# Lorentzian line of an oscillator with white noise

## 1. Premises and conventions

- State $x\in\mathbb R^n$, Itô equation
$$dx=a(x)\,dt+B(x)\,dW .\tag{1}$$
$W$ is a vector of independent Wiener processes with $E[dW\,dW^T]=\mathbb 1\,dt$. Each formal derivative $dW_j/dt$ has two-sided spectral density 1.
- Without noise there is a periodic solution $x_s(t)$ of period $T=1/f_0$, $\omega_0=2\pi f_0$.
- The cycle is stable: one Floquet multiplier equals 1 and is simple; all others lie inside the unit circle.
- Weak noise: $B=\varepsilon\hat B$ with $\varepsilon\to0$. Times up to order $\varepsilon^{-2}$ are considered, and the leading order is kept.
- Spectra are two-sided in $f$: $S(f)=\int R(\tau)e^{-i2\pi f\tau}d\tau$, with $R(\tau)=E[x(t+\tau)x(t)]$ for one scalar output.

Goal: the spectrum of the fundamental of $x_s(t+\alpha(t))$, where $\alpha$ is the random time shift.

## 2. The projection vector $v_1$

Linearize on the cycle: $\dot y=A(t)y$, with $A(t)=\partial a/\partial x$ at $x_s(t)$.

**Tangent solution.** Differentiating $\dot x_s=a(x_s)$ gives $\ddot x_s=A\dot x_s$. So $u_1=\dot x_s$ is a periodic solution and belongs to the multiplier 1.

**Adjoint solution.** Let $M$ be the monodromy matrix, $y(T)=My(0)$. Since 1 is a simple eigenvalue, there is one left eigenvector up to scale, $v_1(0)^TM=v_1(0)^T$. Continue it by
$$\dot v_1=-A^Tv_1 .\tag{2}$$
For every solution $y$,
$$\frac{d}{dt}(v_1^Ty)=-v_1^TAy+v_1^TAy=0 .$$
Hence $v_1(T)^TM=v_1(0)^T=v_1(0)^TM$. As $M$ is invertible, $v_1$ is periodic.

**Normalization.** Left and right eigenvectors of a simple eigenvalue have a nonzero product, and $v_1^Tu_1$ is constant. Set
$$v_1^T(t)\,\dot x_s(t)=1 .\tag{3}$$

**Decaying directions.** Let $E$ be the invariant subspace of the other multipliers. On $E$ the matrix $M-\mathbb 1$ is invertible, so every $e\in E$ is $(M-\mathbb 1)e'$ with $e'\in E$. Then $v_1^Te=v_1^T(M-\mathbb 1)e'=0$. Thus $v_1$ reads off the time shift and ignores all deviations that decay.

## 3. Equation for the time shift

Write $\theta=t+\alpha$ and
$$x(t)=x_s(\theta)+y(t),\qquad v_1^T(\theta)\,y=0 .$$
The condition fixes $\alpha$. It places $y$ in the decaying subspace, so $y$ stays of order $\varepsilon$.

Insert this into (1). To first order in $\varepsilon$,
$$\dot x_s(\theta)\,d\alpha+dy=A(\theta)y\,dt+B\,dW .$$
Multiply by $v_1^T(\theta)$ and use (3):
$$d\alpha+v_1^Tdy=v_1^TAy\,dt+v_1^TB\,dW .$$
The differential of $v_1^Ty=0$, with (2), is to the same order $v_1^Tdy=v_1^TAy\,dt$. The two terms cancel:
$$d\alpha=v_1^T(\theta)\,B(x_s(\theta))\,dW .\tag{4}$$

The second-order terms contain a drift of order $\varepsilon^2$. Its cycle average is a constant rate, that is, a shift of the mean frequency. From here on $f_0$ denotes the centre frequency with this shift included, and $\alpha$ the remaining driftless part.

## 4. Diffusion with variance $ct$

Define
$$g(\theta)=v_1^TBB^Tv_1,\qquad c=\frac1T\int_0^Tg(\theta)\,d\theta .\tag{5}$$
$g$ has period $T$, is of order $\varepsilon^2$ and is taken as piecewise continuous. $c$ has the unit of time.

Let $\alpha(0)=0$ and $F_\kappa(t)=E[e^{i\kappa\alpha(t)}]$. Itô's formula applied to $e^{i\kappa\alpha}$ gives a $dW$ term of zero mean and a second-order term:
$$\frac{dF_\kappa}{dt}=-\frac{\kappa^2}{2}E\big[g(t+\alpha)\,e^{i\kappa\alpha}\big].\tag{6}$$

Integrate over one period that starts at $t_0$. During it $\alpha$ changes by an amount of order $\varepsilon$, which tends to zero against $T$. For piecewise continuous $g$ the integral therefore tends to that with $\alpha$ frozen:
$$\int_{t_0}^{t_0+T}g(t+\alpha)e^{i\kappa\alpha}dt=cT\,e^{i\kappa\alpha(t_0)}+o(\varepsilon^2).$$
Over order $\varepsilon^{-2}$ periods the errors sum to $o(1)$. So $\dot F_\kappa=-\tfrac12\kappa^2cF_\kappa$ on these times, and
$$E[e^{i\kappa\alpha(t)}]=e^{-\kappa^2ct/2}.\tag{7}$$
This is the characteristic function of a Gaussian with mean 0 and variance
$$\operatorname{Var}\alpha(t)=ct .$$
The same argument, started at any time with the past given, yields (7) for the increment from then on. So the increments are independent of the past, and $\alpha$ is a Brownian motion.

## 5. Autocorrelation

Expand the output, $x_s(t)=\sum_nX_ne^{in\omega_0t}$. For $\tau\ge0$ put $\Delta=\alpha(t+\tau)-\alpha(t)$. Then
$$n\alpha(t+\tau)-m\alpha(t)=n\Delta+(n-m)\alpha(t).$$
$\Delta$ and $\alpha(t)$ are independent, so (7) is used twice:
$$E[x(t+\tau)x(t)]=\sum_{n,m}X_nX_m^*\,e^{i(n-m)\omega_0t+in\omega_0\tau}\,e^{-n^2\omega_0^2c\tau/2}\,e^{-(n-m)^2\omega_0^2ct/2}.$$
For $\omega_0^2ct\to\infty$ the terms with $n\ne m$ vanish. The oscillator has lost its initial phase, and the output is stationary:
$$R(\tau)=\sum_n|X_n|^2e^{in\omega_0\tau}e^{-n^2\omega_0^2c|\tau|/2}.\tag{8}$$
Negative $\tau$ follows from $R(-\tau)=R(\tau)$.

## 6. The line

Take $n=1$, divide by $|X_1|^2$ and set $\delta f=f-f_0$. With $\gamma=\omega_0^2c/2=2\pi^2f_0^2c$,
$$\mathcal L(\delta f)=\int_{-\infty}^{\infty}e^{-\gamma|\tau|}e^{-i2\pi\delta f\tau}d\tau=\frac{2\gamma}{\gamma^2+4\pi^2\delta f^2}.$$
Insert $\gamma$ and divide numerator and denominator by $4\pi^2$:
$$\boxed{\mathcal L(\delta f)=\frac{f_0^2c}{\pi^2f_0^4c^2+\delta f^2}}\tag{9}$$

Consequences:

- **Power.** $\int\mathcal L\,d(\delta f)=1$. Noise spreads the power of the fundamental and leaves its total unchanged.
- **Carrier.** $\mathcal L(0)=1/(\pi^2f_0^2c)$, which is finite.
- **Width.** $\mathcal L$ falls to half its peak at $|\delta f|=\pi f_0^2c$.
- **Tail.** For $|\delta f|\gg\pi f_0^2c$, $\mathcal L\to f_0^2c/\delta f^2$.
- **One-sided convention.** The one-sided density $2|X_1|^2\mathcal L$ divided by the fundamental's power $2|X_1|^2$ is again $\mathcal L$. Hence $10\log_{10}(\mathcal L\cdot1\,\text{Hz})$ is the level in dBc/Hz.

## 7. Bipolar relaxation oscillator

**Model.** A capacitor $C$ is charged by a bipolar current source $I_1$ until its voltage $v$ reaches $+V_0$. A latch then flips, and a second bipolar source $I_2$ discharges $C$ until $v=-V_0$, where the latch flips back. Switching is instantaneous and the thresholds are noiseless. The one noise source is the full shot noise of the conducting collector current.

**Noise strength.** Charges $q$ arrive independently at the rate $I/q$. In a time $\Delta t$ their number has mean and variance $I\Delta t/q$, so the charge has variance $q^2\cdot I\Delta t/q=qI\Delta t$. The white-noise model with this variance is
$$C\,dv=I_1dt+\sqrt{qI_1}\,dW\ \text{(up)},\qquad C\,dv=-I_2dt+\sqrt{qI_2}\,dW\ \text{(down)}.$$
The two-sided current density is $qI$, and $B=\sqrt{qI_k}/C$ on ramp $k$.

**Cycle.** Each ramp moves the charge $Q=2CV_0$. Hence
$$T_1=\frac Q{I_1},\qquad T_2=\frac Q{I_2},\qquad T=T_1+T_2 .$$

**Time coordinate.** The latch makes the system piecewise smooth, so (4) is derived here directly. Define, modulo $T$,
$$\theta=\frac{C(v+V_0)}{I_1}\ \text{(up)},\qquad \theta=T_1+\frac{C(V_0-v)}{I_2}\ \text{(down)}.$$
The two expressions agree at both flips. Their slopes are
$$v_1=\frac{\partial\theta}{\partial v}=\frac C{I_1}\ \text{(up)},\qquad v_1=-\frac C{I_2}\ \text{(down)},$$
and $v_1\dot v_s=1$ on both ramps, as (3) demands. Inserting $dv$ gives
$$d\theta=dt\pm\sqrt{q/I_k}\,dW .$$
This is (4) with $g=q/I_k$ and no extra drift. Just after a flip, noise can carry $v$ back past the threshold; the latch stays flipped, and $\theta$ follows the formula of the new ramp. The output is taken as the triangular wave $v_s(\theta)$.

**Average.** The mean ramp durations are $T_1$ and $T_2$, because the mean current $I_k$ must deliver $Q$. The time average of $g$ is therefore
$$c=\frac1T\left(T_1\frac q{I_1}+T_2\frac q{I_2}\right)=\frac{q\,(I_1^2+I_2^2)}{I_1I_2(I_1+I_2)} .\tag{10}$$
For $I_1=I_2=I$ this is $c=q/I$.

**Check by counting.** A ramp ends after $Q/q$ arrivals. The waiting times are independent and exponential, each with variance $(q/I_k)^2$. The period then has the variance
$$\frac Qq\left[\left(\frac q{I_1}\right)^2+\left(\frac q{I_2}\right)^2\right]=T_1\frac q{I_1}+T_2\frac q{I_2}=cT .$$
This agrees with diffusion over one period.

**Symmetry.** With $D=T_1/T$ and $I_k=Q/T_k$, (10) becomes
$$c=\frac{qT}{Q}\left[D^2+(1-D)^2\right].$$
At fixed $T$ and $Q$ the bracket has its minimum $\tfrac12$ at $D=\tfrac12$. Equal ramps give the narrowest line.

**Fundamental.** The slope of $v_s$ jumps by $+(I_1+I_2)/C$ at $\theta=0$ and by the opposite amount at $\theta=T_1$. Two integrations of these jumps give
$$X_1=-\frac{I_1+I_2}{\omega_0^2CT}\left(1-e^{-i\omega_0T_1}\right),$$
which is nonzero since $0<T_1<T$. So (9) applies.

## 8. Numerical illustration

Assumed model parameters: $I_1=$ 0.5 mA, $I_2=$ 1 mA, $C=$ 0.5 pF, $V_0=$ 0.2 V. The offset is $\delta f=$ 1 MHz.

| Quantity | Formula | Value |
|---|---|---|
| Charge per ramp | $Q=2CV_0$ | 0.200 pC |
| Ramp times | $Q/I_1,\ Q/I_2$ | 0.400 ns, 0.200 ns |
| Frequency | $f_0=1/T$ | 1.67 GHz |
| Diffusion constant | (10) | 2.67 × 10⁻¹⁶ s |
| Rms period jitter | $\sqrt{cT}$ | 0.400 ps |
| Weak-noise parameter | $f_0c=c/T$ | 4.45 × 10⁻⁷ |
| Half width at half maximum | $\pi f_0^2c$ | 2.33 kHz |
| Level at the carrier | $\mathcal L(0)$ | -38.6 dBc/Hz |
| Level at the offset | $\mathcal L(\delta f)$ | -91.3 dBc/Hz |

In this model the shot noise of the two ramp currents thus gives a line with a full width at half maximum of 4.66 kHz and a finite peak.

The level is flat close to the carrier and bends near the half width $\pi f_0^2c$ into the tail $f_0^2c/\delta f^2$, which taken alone would keep rising toward the carrier. Plotted are the full line (9) and its tail against the offset $\delta f$, with $I_1=$ 0.5 mA, $I_2=$ 1 mA, $C=$ 0.5 pF and $V_0=$ 0.2 V held fixed.

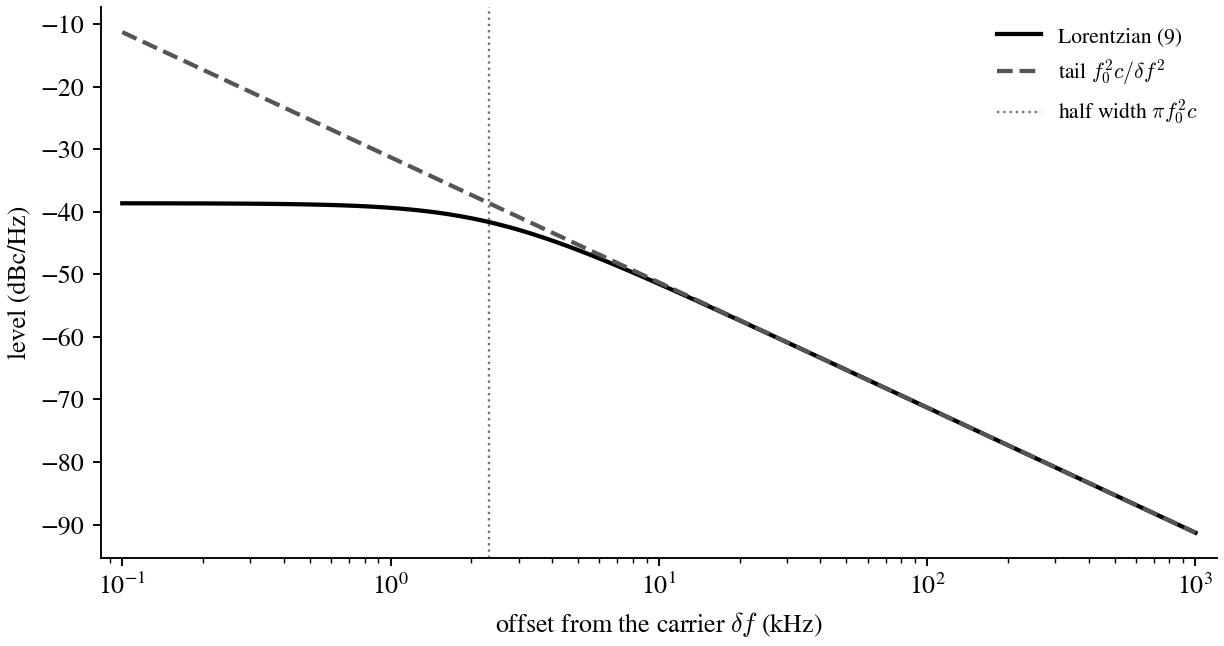

